# Orientation-dependent melting shift and film texture: margin comments

**The result under comment.** A crystalline film of thickness $h$ lies between a cap and a substrate. It contains grains of two orientations, A and B, with total interface energies $\sigma_A<\sigma_B$ per film area. Their melting temperatures differ by

$$\Delta T = T_A-T_B=\frac{T_m(\sigma_B-\sigma_A)}{\rho L h},$$

and repeated partial melting enlarges the A grains, provided that the liquid regions span the film thickness.

**Comment 1: what the symbols mean.** "Total" means the sum over both faces: $\sigma_i=\sigma_{i,\text{cap}}+\sigma_{i,\text{sub}}$ for solid of orientation $i$, and $\sigma_l=\sigma_{l,\text{cap}}+\sigma_{l,\text{sub}}$ for liquid. $T_m$ is the bulk melting temperature, $L$ the latent heat per mass, and $\rho$ the density. The premises are:

- solid and liquid have the same density, and the pressure is fixed;
- $L$ and all interface energies are independent of temperature in the range used;
- the faces are flat, and strain energy does not differ between the orientations.

**Comment 2: where the bulk term comes from.** Let $g_l$ and $g_s$ be the Gibbs energies per mass. At fixed pressure, $d(g_l-g_s)/dT=-(s_l-s_s)$, where $s$ is entropy per mass. At $T_m$ the two phases coexist, so $s_l-s_s=L/T_m$. A constant $L$ means equal heat capacities, so this entropy difference is constant too. Integration from $T$ to $T_m$, where $g_l-g_s=0$, gives

$$g_l-g_s=\int_T^{T_m}\frac{L}{T_m}\,dT'=L\left(1-\frac{T}{T_m}\right).$$

**Comment 3: the two melting temperatures.** Compare a fully solid column of the film with a fully liquid one. Per film area, their energies are $\rho h g_s+\sigma_i$ and $\rho h g_l+\sigma_l$. They are equal at $T=T_i$ when

$$\rho L h\left(1-\frac{T_i}{T_m}\right)=\sigma_i-\sigma_l .$$

Hence

$$T_i=T_m\left[1+\frac{\sigma_l-\sigma_i}{\rho L h}\right].$$

Subtracting the expression for B from that for A cancels $\sigma_l$ and gives the stated $\Delta T$. The orientation with the lower interface energy melts at the higher temperature. The liquid energy $\sigma_l$ decides whether each $T_i$ lies above or below $T_m$, but it does not affect their difference.

**Comment 4: why the energy of the solid–liquid front is absent.** Let solid occupy $x<X(y)$ for $0<y<h$, with the substrate at $y=0$ and the cap at $y=h$. Take an isotropic front energy $\gamma$, and define $q=\rho L(1-T/T_m)$ and $D_j=\sigma_{l,j}-\sigma_{i,j}$ for each face $j$. Up to a constant, the energy per length along the front is

$$F=\int_0^h\left[\gamma\sqrt{1+X'^2}-qX\right]dy-D_{\text{cap}}X(h)-D_{\text{sub}}X(0).$$

Shifting the whole profile by $c$ leaves the $\gamma$ term unchanged and alters $F$ by $-c\,(qh+\sigma_l-\sigma_i)$. Setting this to zero recovers the condition of Comment 3.

The front may still be curved. With $S=X'/\sqrt{1+X'^2}$, a variation $\eta(y)$ of the profile gives, after integration by parts,

$$\delta F=-\int_0^h(\gamma S'+q)\,\eta\,dy+[\gamma S(h)-D_{\text{cap}}]\,\eta(h)-[\gamma S(0)+D_{\text{sub}}]\,\eta(0).$$

Thus $\gamma S'=-q$, $\gamma S(h)=D_{\text{cap}}$ and $\gamma S(0)=-D_{\text{sub}}$. Here $S'$ is the curvature of the front. Integrating it across the film gives $-qh=D_{\text{cap}}+D_{\text{sub}}=\sigma_l-\sigma_i$, the same condition again. Such a profile exists with finite slope when $|D_j|<\gamma$ at both faces. The column argument and the curvature argument therefore describe one shift, which must not be counted twice.

**Comment 5: what "partial" has to mean.** Suppose instead that a liquid layer of depth $z$ lies under the cap, above solid that still covers the substrate. With a flat front parallel to the faces, the energy per area is

$$\rho z g_l+\rho(h-z)g_s+\sigma_{l,\text{cap}}+\gamma+\sigma_{i,\text{sub}}.$$

Its derivative with respect to $z$ is $\rho(g_l-g_s)$, which vanishes at $T_m$ for either orientation. Moving this front replaces no face of the film, so the shift $\Delta T$ does not act on it. The selection below therefore requires solid and liquid regions side by side, each reaching from substrate to cap.

**Comment 6: from a temperature difference to a front speed.** When liquid turns into solid $i$, the energy released per film area is

$$\rho Lh\left(1-\frac{T}{T_m}\right)+\sigma_l-\sigma_i=\rho Lh\,\frac{T_i-T}{T_m}.$$

Take as a premise that the front speed is proportional to this release, with the same coefficient for growth and melting. The solid then advances at $v_i=\mu_i(T_i-T)$, where a negative value means melting and $\mu_i>0$ may differ between orientations. For $T_B<T<T_A$, A grows while B melts.

**Comment 7: why a cycle that melts both grains still favours A.** Let A lie to the left and B to the right of a straight grain boundary at $x=0$. On heating, a liquid slit opens there; on cooling, it closes after a lifetime $\tau$. The premises are straight fronts in the film plane, one temperature $T(t)$ at both fronts, no nucleation of new grains, and no contribution of grain-boundary energy to the motion. The front positions obey

$$\dot x_A=\mu_A(T_A-T),\qquad \dot x_B=\mu_B(T-T_B).$$

Divide each equation by its own mobility and add. The temperature history cancels:

$$\frac{\dot x_A}{\mu_A}+\frac{\dot x_B}{\mu_B}=\Delta T.$$

Both fronts start at $x=0$ and meet at a common position $\delta$. Integration over the lifetime gives

$$\boxed{\;\delta=\frac{\mu_A\mu_B}{\mu_A+\mu_B}\,\Delta T\,\tau\;}$$

Since $\delta>0$, the new boundary lies on the former B side. A gains in every such cycle, even if $\mu_A<\mu_B$.

The premise of equal temperatures matters. If the fronts are at $\theta_A(t)$ and $\theta_B(t)$, the same addition gives

$$\delta\left(\frac1{\mu_A}+\frac1{\mu_B}\right)=\int_0^\tau\left[\Delta T-(\theta_A-\theta_B)\right]dt .$$

The gain reverses if the A front is hotter than the B front by more than $\Delta T$ on average over time.

**Comment 8: from one boundary to a texture.** Let A and B alternate in long stripes, each of initial width $w$. Every B stripe has two boundaries, so it loses $2\delta$ per cycle while part of it survives the melt. After $n$ such cycles the area fraction of A is

$$f_A=\frac{w+2n\delta}{2w}=\frac12+\frac{n\delta}{w}.$$

If a B stripe melts out completely, it cannot return without nucleation, and its neighbours fill the gap when cooling continues until the film is solid. All B stripes are therefore gone after at most $N=\lceil w/(2\delta)\rceil$ cycles, provided that A survives each melt. If both orientations melt out, no solid remains to pass on the selection.

**Comment 9: numbers for a nitride-capped silicon film.** Consider a model of a silicon film of thickness 50 nm capped by silicon nitride. Its assumed parameters are:

- $T_m=$ 1700 K, $\rho=$ 2300 kg/m³ and $L=$ 1.8 × 10⁶ J/kg;
- $\sigma_A=$ 1.20 J/m², $\sigma_B=$ 1.25 J/m² and $\sigma_l=$ 1.30 J/m²;
- $\mu_A=$ 0.08 m/(s K) and $\mu_B=$ 0.12 m/(s K).

The melting temperatures lie 0.821 K (A) and 0.411 K (B) above $T_m$, so

$\Delta T=$ 0.411 K.

For the cycle, let

$$T(t)=T_*+\Theta\sin\frac{2\pi t}{\tau},\qquad T_*=\frac{\mu_AT_A+\mu_BT_B}{\mu_A+\mu_B},$$

with $\Theta=$ 5 K and $\tau=$ 100 ns. Subtracting the front equations gives the slit width

$$x_B-x_A=(\mu_A+\mu_B)\frac{\Theta\tau}{2\pi}\left(1-\cos\frac{2\pi t}{\tau}\right),$$

which is positive for $0<t<\tau$ and returns to zero at $t=\tau$, as Comment 7 requires. The widest opening is 31.8 nm, whereas the net boundary shift is

$\delta=$ 1.97 nm per cycle.

The two fronts part at $x=0$ and meet again slightly higher, at $x=\delta$ on the former B side, although both grains have melted back in between. The curves show the front positions $x_A(t)$ and $x_B(t)$ during one cycle, with liquid between them, for $h=$ 50 nm, $\Theta=$ 5 K and $\tau=$ 100 ns.

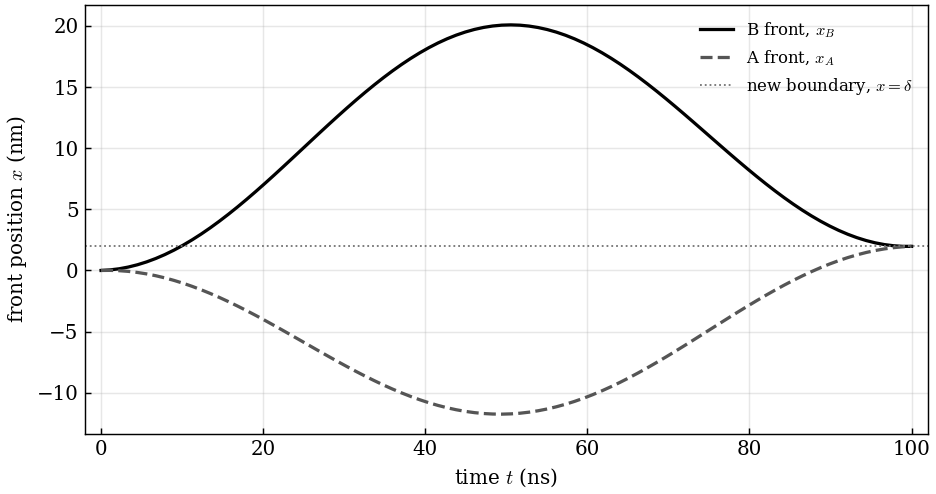

Take stripes of initial width $w=$ 300 nm. The A front retreats by at most $\mu_A\Theta\tau/\pi=$ 12.7 nm, less than half a stripe, so A survives. The B front retreats by at most $\delta+\mu_B\Theta\tau/\pi=$ 21.1 nm, which leaves solid B in each of the first 20 cycles. After these cycles the area fraction of A has risen from one half to 0.631. B has vanished after at most 77 cycles, with cooling continued to full solidification in each. These numbers belong to the model with its assumed parameters.